Working notes: electrophoretic correction to ionic mobility, limits and scaling

1. What I am computing

An ion of charge ze drifts in a field E through a viscous solvent. Its ionic atmosphere carries the charge −ze, so the field pushes the liquid around the ion the other way, and the ion is carried along by that counterflow. I want the velocity δv it picks up, how δv scales, and where one regime gives way to the next.

Conventions. SI units; z is signed; velocities are positive along E; the liquid is at rest far away; ε = ε₀ε_r. The Debye parameter is κ, the Debye length is 1/κ, and the Bjerrum length is l_B = e²/(4πεk_BT). For a 1:1 salt of molar concentration c, fully dissociated, κ² = 8πl_B N_A c.

Premises. Steady Stokes flow, first order in E. The ion is a no-slip sphere of radius R. Atmosphere ions act on the liquid as point forces, and their centres stay at r ≥ a, with a ≥ R. The applied field is uniform throughout, so I ignore any dielectric contrast between ion and solvent. The atmosphere keeps its spherical equilibrium form. The velocity due to its distortion, the relaxation effect, is a separate contribution and is not counted here.

The system is a model of KCl in ethylene glycol: a 1:1 salt in a viscous continuum at T = 298 K. I assume ε_r = 40, viscosity η = 0.016 Pa s, closest approach a = 0.4 nm, and R = 0.2 nm for both ions.

2. Dimensional analysis first

The quantities are δv, the force zeE, η, κ and a. Five quantities in three mechanical dimensions leave two groups:

δv η/(zeEκ) = function of κa.

So without solving anything I know that δv is linear in the force and inverse in η. Viscosity therefore has no crossover of its own: it enters as one power. R and l_B could add the groups R/a and w = l_B/a. I will find that R/a drops out of δv, while w stays unless the atmosphere is linearised.

3. The flow, reduced to one average

Let a sphere be dragged at velocity U through liquid at rest. At distance r and polar angle θ, the liquid velocity along U is

u/U = (3R/4r)(1 + cos²θ) + (R³/4r³)(1 − 3cos²θ).

Its average over the sphere of radius r is R/r, because the second term averages to zero. The Lorentz reciprocal theorem turns this into the velocity of an ion in a liquid that carries the body force ρE:

v = (E/6πη) [ze/R + ∫ (ρ/r) dV].

The first term is the Stokes drift. The second is the electrophoretic part. Since ρ integrates to −ze, I define the mean inverse distance of the atmosphere charge,

K = ⟨1/r⟩ = −(1/ze) ∫ (ρ/r) dV,

and get

δv = −zeEK/(6πη),  v = (zeE/6πη)(1/R − K).

R has dropped out of δv. All the electrolyte physics sits in K.

The same average fixes the potential that the atmosphere produces at the ion's centre, ψ_atm = −zeK/(4πε). Hence δv = (2ε/3η)ψ_atm E for any spherical atmosphere. A bound also comes free. If the atmosphere charge has one sign throughout, then r ≥ a gives 0 < K ≤ 1/a.

4. Debye-Hückel atmosphere

The linearised density, normalised to −ze outside r = a, is

ρ = −ze κ² exp[−κ(r − a)] / [4πr(1 + κa)].

Inserting it in K leaves a plain exponential integral:

K = κ/(1 + κa),  δv = −zeκE/[6πη(1 + κa)].

For a 1:1 salt both ions lose the same mobility, eK/(6πη). The molar conductivity is F times the sum of the two mobilities, so its electrophoretic change is

ΔΛ = −eFK/(3πη) → −eFκ/(3πη) for κa → 0.

The two ends of the linearised formula are:

Dilute, κa → 0: K = κ(1 − κa + …). The atmosphere sits at distances of order 1/κ, and ΔΛ goes as c^(1/2).

Concentrated, κa → ∞: K = (1/a)(1 − 1/(κa) + …). The atmosphere collapses onto the sphere r = a, and ΔΛ stops depending on c.

The leading forms κ and 1/a meet at κa = 1, where the linearised K is half of either. That concentration is

c_a = 1/(8πl_B N_A a²) = 295 mol/m³ in the model.

5. Does linearising survive in this solvent?

Before trusting the −κa correction I check the contact potential. In units of k_BT/e, the linearised value at r = a is w/(1 + κa). The model has l_B = 1.40 nm and so w = 3.50. At κa = 1 the contact potential is 1.75, still above one. Linearisation is not justified near contact, and I have to find out which terms it damages.

I take a central cation; the anion follows by reversing signs. With φ = eψ/(k_BT), the full Poisson-Boltzmann equation for g = rφ is

g″ = κ² r sinh φ,  φ′(a) = −l_B/a².

Integrating g″ from a to infinity gives g′(a) = −l_B K, and the boundary condition then gives g(a) = l_B(1 − aK). Next I multiply g″ − κ²g = κ²r(sinh φ − φ) by exp[−κ(r − a)] and integrate by parts twice:

g′(a) + κg(a) = −κ²J,  J = ∫ₐ^∞ exp[−κ(r − a)] r (sinh φ − φ) dr.

Solving for K:

K = κ/(1 + κa) + κ²J/[l_B(1 + κa)].

No approximation has been made within Poisson-Boltzmann theory. Since φ > 0, J is positive. The linearised formula therefore underestimates the electrophoretic slowing, and K lies between κ/(1 + κa) and 1/a.

Dilute end. The charge enclosed within r is at most e, so φ ≤ l_B/r. At fixed r the atmosphere charge inside r vanishes as κ → 0, so φ → l_B/r. The integrand of J is bounded by an integrable function, and the limit can be taken inside. With t = l_B/r,

J → l_B² m(w),  m(w) = ∫₀^w (sinh t − t)/t³ dt = w/6 + w³/360 + … ,

the general term being w^(2n−1)/[(2n−1)(2n+1)!] for n = 1, 2, … . Therefore

K = κ[1 + κb + …],  b = l_B m(w) − a.

This settles the question. The leading term κ is untouched by nonlinearity, so the limiting law ΔΛ = −eFκ/(3πη) stands. The first correction does change: −a is replaced by b, which can have either sign.

Concentrated end. For κa → ∞ the contact potential falls as w/(κa), and sinh φ − φ tends to φ³/6. The nonlinear addition to K becomes (1/a)w²/[24(κa)³]. It falls faster than the 1/(κa) correction, so both terms of the concentrated form in section 4 survive.

6. Where the correction changes sign

b = 0 requires w m(w) = 1, which gives w* = 2.34. At fixed a and T, w is inverse in ε_r, so the change occurs at ε_r = 60.0.

Above that permittivity finite size wins, and the slowing is weaker than the limiting law predicts at first order. Below it, the extra counterion charge near contact wins, and the slowing is stronger. The model solvent lies below: m = 0.727, l_B m = 1.02 nm, b = +0.620 nm. The linearised formula would have put −0.4 nm in the same place, so here it has the wrong sign.

For comparison I take a second model solvent, standing for water, with assumed ε_r = 78 and η = 0.0009 Pa s and the same a and T. There w = 1.80, below w*, and b = −0.173 nm is negative.

The first-correction length b, defined by K = κ(1 + κb + …), is plotted against ε_r at fixed a = 0.4 nm and T = 298 K, together with its linearised value −a. The Poisson-Boltzmann curve falls steeply at low permittivity, crosses zero at ε_r = 60.0, and then approaches −a from above.

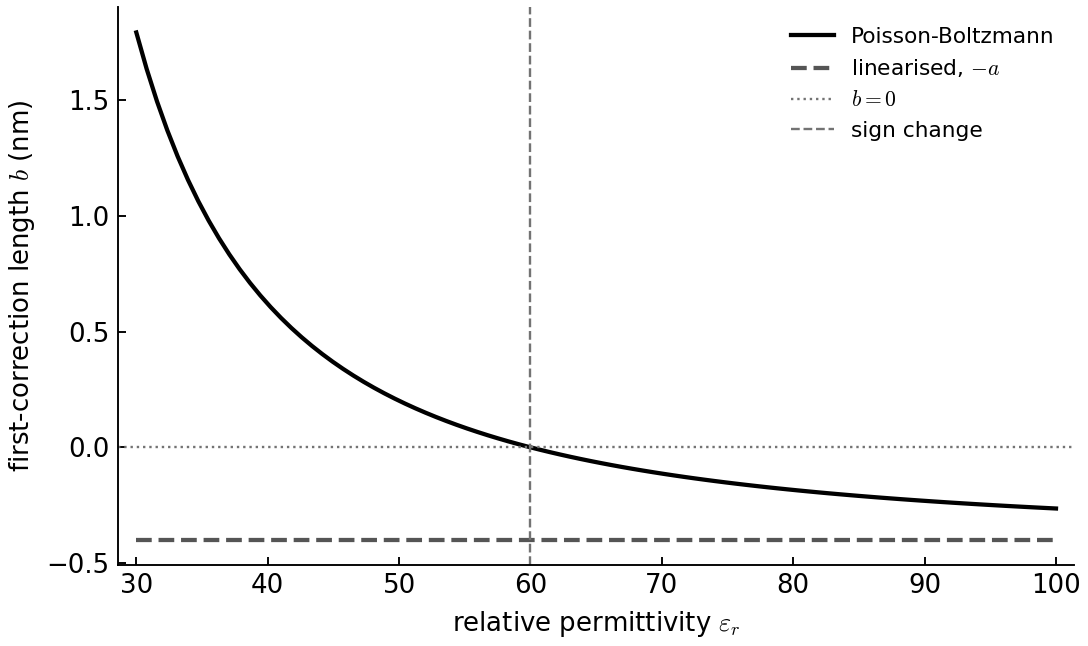

7. Parameter by parameter

Concentration. ΔΛ ∝ c^(1/2) at the dilute end, with relative correction κb. It is constant at the concentrated end, with relative correction −1/(κa). The limiting law has a first correction of one tenth when κ|b| = 1/10, which in the model happens at c = 1.23 mol/m³. The formal scale κb = 1 lies at 123 mol/m³, below c_a.

Viscosity. ΔΛ ∝ 1/η at every concentration. With Stokes ions of equal R, the limiting conductivity is Λ₀ = eF/(3πηR), so

ΔΛ/Λ₀ = −RK.

The viscosity cancels. A thick solvent shrinks the correction and the conductivity by the same factor, and the relative effect is pure electrostatics and geometry.

Permittivity. In the limiting law κ ∝ ε_r^(−1/2) at fixed c and T. Raising ε_r sends w → 0, m → w/6 and b → −a, which restores the linearised correction. Lowering ε_r at fixed a sends w → ∞. The integral m is then dominated by its upper end:

m → e^w/(2w³),  b → a e^w/(2w²).

The scale κb = 1 moves to κa = 2w²e^(−w), or c = w³e^(−2w)/(2πN_A a³). So the concentration window of the limiting law closes exponentially as the permittivity falls.

Temperature. At fixed ε_r and η, κ ∝ T^(−1/2) and w ∝ 1/T. Heating acts on K as a rise in permittivity does, because T and ε_r enter through their product.

Closest approach. For large a at fixed κ and l_B, K → 1/a. For small a the two theories part. The linearised first correction −κa vanishes, whereas the Poisson-Boltzmann b grows without bound because w = l_B/a does. The leading term κ does not contain a, but the range of κ in which the first correction κb is small shrinks to zero with a at fixed l_B.

Hydrodynamic radius. δv does not contain R, but the relative effect does. If R = a, the total velocity is (eE/6πη)(1/a − K) = (2ε/3η)ψ(a)E, where ψ(a) is the full contact potential. If R < a, a finite mobility is left even at κa → ∞, in proportion 1/R − 1/a.

Valence. For a symmetric z:z salt, κ ∝ |z| and w is replaced by z²l_B/a. In the limiting law δv then goes as z|z|, and ΔΛ per mole of salt as |z|³. The sign change of b is reached at a permittivity z² times higher.

Field. The theory is first order in E. A natural field scale is the one at which the potential energy eE/κ across a Debye length equals k_BT, namely E* = κk_BT/e. It grows as c^(1/2).

8. Numbers for the model

Limiting law, with c° = 1000 mol/m³ as the reference concentration:

ΔΛ = −4.72 (c/c°)^(1/2) S cm²/mol.

The second solvent gives the coefficient 60.1 instead. The ratio of the two coefficients is (η₂/η)(ε₂/ε_r)^(1/2) = 0.0785, where the subscript 2 marks the second solvent. Viscosity pulls the coefficient down and permittivity pushes it partly back up.

The Stokes conductivity of the model is Λ₀ = 5.13 S cm²/mol. The table lists −ΔΛ in S cm²/mol in three versions: (i) the limiting law, (ii) the linearised formula with 1 + κa, (iii) the two-term Poisson-Boltzmann form κ(1 + κb).

c (mol/m³); 1/κ (nm); κa; (i); (ii); (iii)
0.01; 68.7; 0.00583; 0.01493; 0.01485; 0.01507
0.1; 21.7; 0.0184; 0.04722; 0.04637; 0.04857
1; 6.87; 0.0583; 0.1493; 0.1411; 0.1628

Versions (ii) and (iii) fall on opposite sides of (i), as the sign of b requires.

At c = 1 mol/m³ the limiting law gives a relative loss κR of 2.91 percent. At the same concentration in the second solvent it is 2.09 percent. The difference comes from permittivity alone, since viscosity cancels.

In a field of 1000 V/m at this concentration, the limiting law gives a cation the counterflow velocity δv = −77.4 nm/s. The field scale is E* = 3.74 × 10⁶ V/m, so the applied field is well below it.

At c = 100 mol/m³ I have κa = 0.583 and κb = 0.903. The second is no small parameter, so I drop the expansion and use the bounds on K. The relative loss RK lies between 18.4 and 50.0 percent.

9. Map of the regimes

For κ → 0 at fixed a and l_B: K → κ, and ΔΛ → −eFκ/(3πη), with no a or R in the result.

First departure: K = κ(1 + κb), with b < 0 for l_B/a < w* and b > 0 for l_B/a > w*.

In between: κ/(1 + κa) < K < 1/a, with Poisson-Boltzmann theory fixing the value.

For κa ≫ 1 and w/(κa) ≪ 1: K = (1/a)(1 − 1/(κa)), and the relative loss tends to R/a.

In all four, δv = −zeEK/(6πη). The viscosity sets the size of the counterflow, and K says how close the atmosphere sits.